Cost of Cannon and SUMMA multiplication, from four processes to p

Dear colleague,

I derive what the parallel product C = AB costs for a model oxide on four processes, and then state the cost for p processes. The model oxide has ten metal–oxygen pairs, with the metals numbered first and the oxygens second, in the same order. Each atom carries s basis functions (assumed: s = 13), so the matrix dimension is n = 20s = 260. A and B keep the s × s blocks on each atom and within each pair. These are 4 × 10 of the 20 × 20 blocks, a filling f of 10 percent.

Conventions: one addition or multiplication takes γ, and a message of w matrix elements takes α + βw. A process can send and receive at once. All processes move in step, and messages and arithmetic follow one another. I assume γ = 0.1 ns, α = 2000 ns and β = 1 ns.

THE FOUR-PROCESS MODEL

Process (i,j), with i, j = 0 or 1, holds tiles A_ij and B_ij and computes C_ij. Each tile has ten nonzero blocks, all on its diagonal. It therefore holds 10s² elements, and a tile product takes 20s³ operations.

Cannon: first, row 1 of A and column 1 of B swap their two tiles. Process (i,j) now holds A_ik and B_kj with k = i + j (mod 2), and multiplies them. Then every process swaps its A tile along its row and its B tile along its column, and adds the product for the other k. The sum is C_ij. Two rounds of two messages give

T_C = 40γs³ + 4(α + 10βs²) = 23.5 µs.

SUMMA: the product is built from panels of width b. For b = s there are 20 steps. In each, one A panel crosses the rows and one B panel crosses the columns, every message carrying one block:

T_S = 40γs³ + 40(α + βs²) = 95.5 µs.

Both times contain the same transfer term, 40βs²; the difference is 36α. With b = n/2, SUMMA also needs four messages, and T_S = T_C.

THE GENERAL STATEMENT

Let p processes form a √p × √p grid. Let every tile have filling f, and every tile product cost f² times its dense count. Cannon needs one alignment and √p − 1 shifts, hence √p rounds, if an alignment message costs the same over any distance:

T_C = 2γf²n³/p + 2α√p + 2βfn²/√p.

SUMMA makes two broadcasts in each of n/b steps. For √p a power of two, a binary tree has log₂√p stages, each sending fnb/√p elements:

T_S = 2γf²n³/p + (n/b) α log₂p + βf(n²/√p) log₂p.

Setting p = 4, n = 20s, f = 1/10 and b = s returns both model times; f = 1 gives the dense case.

WHAT KEEPS THE EFFICIENCY FIXED

Dividing the serial time 2γf²n³ by pT_C gives Cannon's efficiency

E = 1/[1 + αp^(3/2)/(γf²n³) + β√p/(γfn)].

At fixed f, α, β and γ, E depends on n and p through n/√p alone and rises with it. Constant efficiency therefore requires n ∝ √p, that is, n³ ∝ p^(3/2). The model oxide has E = 0.373 at p = 4. At p = 16 and the same α, β and γ, matrices whose tiles and tile products meet the assumptions of the general statement with f = 1/10 have this value at n = 520, twice the dimension of the model oxide.

Each fourfold increase in p shifts the efficiency curve to twice the dimension without changing its shape on the logarithmic axis. Plotted is Cannon's E against n under the assumptions of the general statement, with f = 10 percent, α = 2000 ns, β = 1 ns and γ = 0.1 ns held fixed. The horizontal line marks the model oxide's E = 0.373, which the curve for four processes reaches at n = 260 and the next one at n = 520.

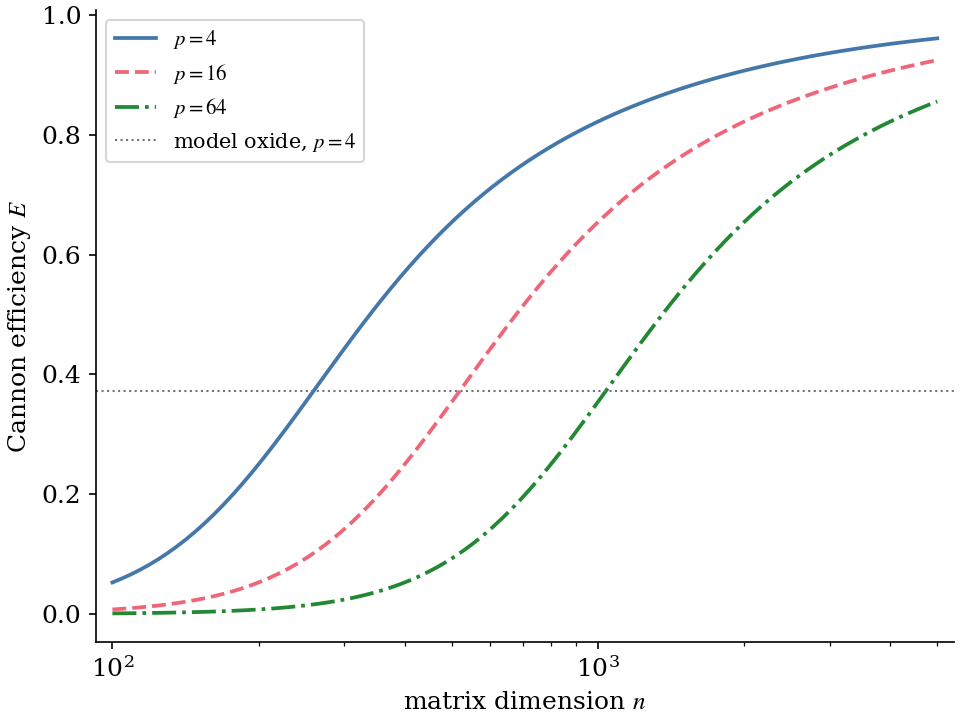

